Droplet lifetime across the continuum and kinetic regimes

A liquid precursor sprayed into a carrier gas leaves the vaporizer as vapour if its droplets evaporate before they reach the outlet. To get away from a droplet, a molecule has to cross the liquid surface and then diffuse through the gas. The problems below find a rate law for each step, join the two and integrate them to obtain the lifetime. At each "Predict", settle on an answer before reading on.

Premises and conventions

Concentrations C are in moles per volume. The flux J is the net number of moles leaving unit area of the droplet per unit time, positive outward. R is the gas constant, k the Boltzmann constant and p the total pressure. The results hold under six premises.

P1. The droplet is a sphere of one incompressible, non-reacting liquid of molar volume Vₘ. Its radius is a(t), with a(0) = a₀. It is at rest relative to the gas and far from walls and other droplets.

P2. Droplet and gas share one fixed temperature T. The heat of evaporation is taken to be supplied without a temperature drop.

P3. The gas is ideal and the vapour dilute: the saturation pressure obeys p_sat ≪ p. Vapour moves by Fick's law with a constant diffusion coefficient D and without bulk flow. The model applies this law right up to the surface, at every droplet radius.

P4. The vapour concentration in equilibrium with the liquid is C_sat = p_sat/(RT), taken to be independent of the curvature of the surface. Far away the concentration has a fixed value C∞ below C_sat, so that ΔC = C_sat − C∞ is a positive constant.

P5. The vapour is far less dense than the liquid, VₘC_sat ≪ 1, and its profile is taken to be the steady one for the momentary radius.

P6. Molecules arriving at the surface have a Maxwell distribution without drift, at the concentration Cₛ of the vapour next to the surface. A constant fraction α of them, with 0 < α ≤ 1, enters the liquid. The rate at which the liquid emits molecules does not depend on the vapour outside.

Problem 1. From flux to shrinkage

Find da/dt for a droplet that loses material at the flux J.

Predict: at equal J, does the surface of a large droplet recede faster than that of a small one?

Solution. The droplet holds N = 4πa³/(3Vₘ) moles and loses 4πa²J moles per unit time. Hence

dN/dt = (4πa²/Vₘ) da/dt = −4πa²J,

and the area cancels:

da/dt = −VₘJ.   (1)

At equal flux the two surfaces recede equally fast. Any dependence of the recession speed on size has to enter through J.

Problem 2. Crossing the surface

Find J in terms of Cₛ for vapour molecules of mass m.

Predict: the molecules have a mean speed c. Is the arrival flux Cₛc, or a fraction of it?

Solution. Let v be the velocity component toward the surface. Its normalized Maxwell distribution is

f(v) = √(m/(2πkT)) exp(−mv²/(2kT)).

Molecules with v > 0 arrive at a rate proportional to v. The arrival flux is therefore Cₛ times the integral of v f(v) from 0 to ∞, which gives Cₛ√(kT/(2πm)). The mean speed of the three-dimensional Maxwell distribution is

c = √(8kT/(πm)),   (2)

so the arrival flux is Cₛc/4. By P6 the flux that condenses is αcCₛ/4.

The emitted flux follows from equilibrium. When Cₛ = C_sat, emission balances condensation, so the liquid emits αcC_sat/4. By P6 it emits the same flux at any other Cₛ, which is why α is called the evaporation coefficient. Emission minus condensation is

J = (αc/4)(C_sat − Cₛ).   (3)

This is the Hertz–Knudsen law. Define a resistance as a concentration drop divided by the flux it drives. The interfacial resistance is then 4/(αc), which contains neither the radius nor the carrier pressure.

Problem 3. Diffusing away

Find the concentration C(r) at a distance r ≥ a from the centre, and the flux it carries at the surface.

Predict: the gas extends without limit. What length sets the concentration gradient?

Solution. In a steady state the same number of moles per unit time passes through every sphere around the droplet. With Fick's law this reads

d/dr (r² dC/dr) = 0,

whose solutions are a constant plus a multiple of 1/r. The conditions C(a) = Cₛ and C → C∞ at large r select

C(r) = C∞ + (Cₛ − C∞) a/r.

The flux at the surface is −D dC/dr at r = a:

J = (D/a)(Cₛ − C∞).   (4)

The length is the radius itself. The diffusive resistance is a/D, and it falls as the droplet shrinks.

Problem 4. Joining the two steps

Eliminate the unknown Cₛ, and find the radius at which the two resistances are equal.

Predict: which resistance controls a very small droplet?

Solution. No vapour accumulates at the surface, so (3) and (4) describe the same flux. Write each as a concentration drop:

C_sat − Cₛ = 4J/(αc),
Cₛ − C∞ = Ja/D.

Adding them removes Cₛ and leaves ΔC on the left:

J = ΔC/(a/D + 4/(αc)).   (5)

The resistances add in series. They are equal at the crossover radius

aₓ = 4D/(αc).   (6)

In terms of aₓ the flux and the surface concentration are

J = DΔC/(a + aₓ),
Cₛ = C∞ + ΔC a/(a + aₓ).

For a ≫ aₓ, Cₛ approaches C_sat and J approaches DΔC/a. The vapour at the surface is nearly saturated and diffusion sets the rate. This is the continuum regime.

For a ≪ aₓ, Cₛ approaches C∞ and J approaches αcΔC/4. The interface sets the rate, and this is the kinetic regime of the very small droplet. The same flux follows without Fick's law if molecules fly to and from the droplet without collisions: the arriving ones then come from the distant gas, and (3) holds with Cₛ = C∞. Equation (5) thus joins the diffusive limit to the collisionless one, and its form between them rests on P3 and P6.

To express the crossover through a Knudsen number, define the mean free path of the vapour as λ = 3D/c and put Kn = λ/a. Then

aₓ/a = 4Kn/(3α).

A large Kn implies interfacial control, since α ≤ 1. A sufficiently small α produces interfacial control even when Kn is small.

Problem 5. The lifetime

Find the time τ at which the radius reaches zero, and the radius at earlier times.

Predict: the resistances are equal at a = aₓ. Do they contribute equally to the lifetime of a droplet that starts at a₀ = aₓ?

Solution. Insert (5) into (1) and separate the variables:

(a/D + 4/(αc)) da = −VₘΔC dt.

By P1 to P4 and P6, the quantities D, α, c, Vₘ and ΔC are constant. Integrating from a = a₀ at t = 0 to a = 0 at t = τ gives the lifetime

τ = [a₀²/(2D) + 4a₀/(αc)]/(VₘΔC).   (7)

Both terms in the bracket are times, and VₘΔC is a pure number. The lifetime is the sum τ = τ_d + τ_k of a diffusive and a kinetic part:

τ_d = a₀²/(2DVₘΔC),
τ_k = 4a₀/(αcVₘΔC).

Their ratio is

τ_d/τ_k = a₀/(2aₓ).   (8)

The parts are equal at a₀ = 2aₓ, and at a₀ = aₓ diffusion accounts for one third of the lifetime. The factor 2 arises because the diffusive resistance falls linearly to zero with the radius. Its average over the radii passed through is half its initial value, while the interfacial resistance stays constant.

A droplet of radius a at time t has the time τ − t left, so (7) also holds with a in place of a₀ and τ − t in place of τ. Multiplying that relation by 2DVₘΔC gives

a² + 2aₓa = 2DVₘΔC(τ − t).

The non-negative root is

a(t) = √(aₓ² + 2DVₘΔC(τ − t)) − aₓ, for 0 ≤ t ≤ τ.   (9)

Problem 6. How size matters

Find how τ scales with a₀ and how the droplet shrinks at the end of its life. Then compare τ with the diffusion time a₀²/D.

Predict: does halving the initial radius divide the lifetime by 2 or by 4?

Solution. Define the local exponent s = d ln τ/d ln a₀. Since τ_d is proportional to a₀² and τ_k to a₀,

s = (2τ_d + τ_k)/τ = 1 + τ_d/τ.   (10)

The exponent lies between 1 and 2. For a₀ ≫ 2aₓ the lifetime approaches τ_d, and halving the radius divides it by nearly 4. For a₀ ≪ 2aₓ it approaches τ_k, and halving the radius divides it by nearly 2.

Equations (1) and (5) also give the course of the shrinkage. While a ≫ aₓ, the square of the radius falls at the nearly constant rate 2DVₘΔC. Once a ≪ aₓ, the radius itself falls at the nearly constant speed αcVₘΔC/4. A droplet that starts in the continuum regime has to pass through aₓ on its way to zero, so it too ends in the kinetic regime.

Finally, τ > τ_d implies

(a₀²/D)/τ < 2VₘΔC.

Under the condition VₘC_sat ≪ 1 of P5, the time for vapour to diffuse over one initial radius is therefore a small fraction of the lifetime.

Problem 7. How pressure matters

Treat vapour and carrier molecules as rigid spheres. Find τ as a function of p at fixed T, α and ΔC.

Predict: can pumping to a lower pressure make the lifetime as short as one wishes?

Solution. Let m_g be the mass of a carrier molecule, μ = m m_g/(m + m_g) the reduced mass, and σ the mean of the two molecular diameters. The number density of the gas is n = p/(kT). For a dilute gas of rigid spheres the first Chapman–Enskog approximation, which we adopt for D, is

D = [3/(8nσ²)] √(kT/(2πμ)).   (11)

Thus D is proportional to 1/p. By (2), the square root in (11) equals (c/4)√(m/μ), and m/μ = 1 + m/m_g. Substitution in (6) gives

aₓ = 3kT √(1 + m/m_g)/(8αpσ²).

The ratio (8) is then proportional to p, and the lifetime becomes

τ = τ_k (1 + p/pₓ),   (12)

with the crossover pressure

pₓ = 3kT √(1 + m/m_g)/(4ασ²a₀).

Lowering the pressure shortens τ_d and leaves τ_k unchanged. Within the dilute range p ≫ p_sat, the lifetime therefore stays above τ_k. Starting from a given pressure, pumping can remove at most the fraction τ_d/τ of it.

Problem 8. Tantalum ethoxide droplets at 20 Torr

Droplets of tantalum ethoxide, 3 µm in diameter, are carried by nitrogen at 20 Torr and 400 K. Take the vapour to consist of single Ta(OC₂H₅)₅ molecules of mass 406.25 amu, and the carrier molecules to have the mass 28.01 amu. The spray is so sparse that C∞ = 0.

Describe the precursor by a model with four assumed parameters: Vₘ = 250 cm³/mol, p_sat = 0.02 Torr at this temperature, α = 1 and σ = 0.6 nm. The results belong to this model and are not measured properties of tantalum ethoxide.

Find the regime and the lifetime. Then change one quantity at a time: the pressure to 5 Torr and to 760 Torr, the evaporation coefficient to an assumed 0.1, and the diameter to 100 µm.

Predict: which shortens the life of the original droplet more, halving its diameter or halving the pressure?

Solution. The initial radius is a₀ = 1.50 µm. The driving concentration difference is

ΔC = p_sat/(RT) = 8.02 × 10⁻⁴ mol/m³,

which gives VₘΔC = 2.00 × 10⁻⁷. This number and the ratio p_sat/p = 0.0010 are both small, as P5 and P3 require.

Equations (2), (11) and (6) give

c = 144 m/s,
D = 3.07 cm²/s,
aₓ = 8.49 µm.

The mean free path is λ = 6.37 µm, so the initial Knudsen number is 4.25. Since a₀ < aₓ, the interface is the larger resistance from the start. The two parts of (7) are

τ_d = 18.3 ms,
τ_k = 207 ms,

and the lifetime is

τ = 226 ms.

Diffusion accounts for 8.1 % of it. Keeping the diffusive term alone would give a lifetime too short by a factor of 12.3. By (12), the two parts would be equal at pₓ = 227 Torr.

The same formulas give the variations.

Case | aₓ (µm) | τ_d (s) | τ_k (s) | τ (s)
Original droplet | 8.49 | 0.0183 | 0.207 | 0.226
p = 5 Torr | 34.0 | 0.00458 | 0.207 | 0.212
p = 760 Torr | 0.224 | 0.696 | 0.207 | 0.903
α = 0.1 | 84.9 | 0.0183 | 2.07 | 2.09
Diameter 100 µm | 8.49 | 20.3 | 6.91 | 27.2

The diffusive part is the larger one at the highest pressure and for the large droplet. In the other three cases the kinetic part is the larger.

For the original droplet the size exponent (10) is s = 1.08. Halving the diameter brings the lifetime down to 108 ms, whereas halving the pressure brings it to 216 ms. The smaller diameter gains more.

The lifetime τ of (7) and its two parts are plotted against the initial radius on logarithmic axes, for the model precursor at 20 Torr and 400 K with α = 1. The slope of the lifetime curve is the exponent s, which rises from 1 to 2 as τ leaves the kinetic line τ_k and approaches the diffusive line τ_d. The two lines cross at a₀ = 2aₓ = 17.0 µm, and the original droplet, with a₀ = 1.50 µm, lies well on the kinetic side.

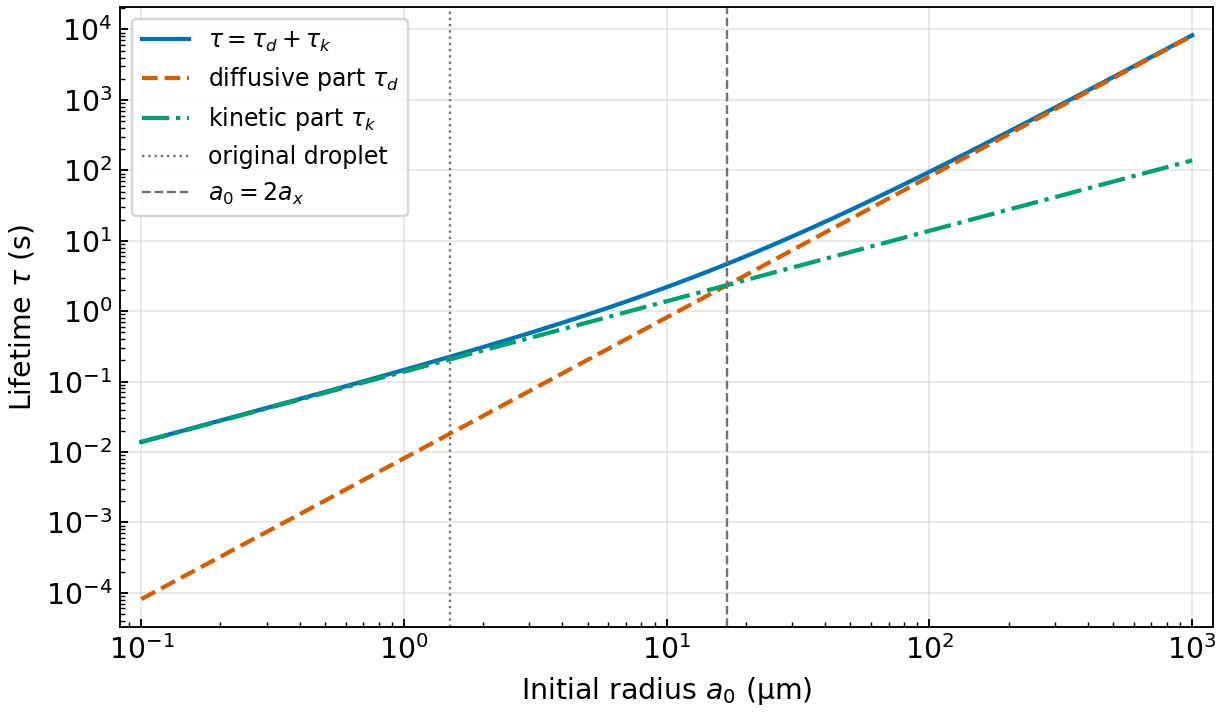

Problem 9. Does the droplet survive the vaporizer?

The original droplets of Problem 8 spend a time tᵣ = 100 ms in a vaporizer at the same temperature and pressure. Find what is left of them at the outlet, and the largest droplet that evaporates completely.

Predict: tᵣ is longer than τ_d. Is that enough?

Solution. Complete evaporation requires tᵣ ≥ τ, and here tᵣ < τ. Equation (9) at t = tᵣ gives an outlet radius of 0.865 µm. The fraction of the liquid that remains is (a/a₀)³, or 19 %. Since tᵣ is also shorter than τ_k, lowering the pressure at the same residence time cannot remove this remainder.

The largest droplet that just vanishes has τ = tᵣ. Setting t = 0 and τ = tᵣ in (9) gives its initial radius:

a_max = √(aₓ² + 2DVₘΔC tᵣ) − aₓ = 0.695 µm.

To evaporate the model precursor completely at 20 Torr and 400 K, it is enough to reduce the droplet diameter to at most 1.39 µm at tᵣ = 100 ms, or to keep the 3 µm droplets in the vaporizer for at least 226 ms.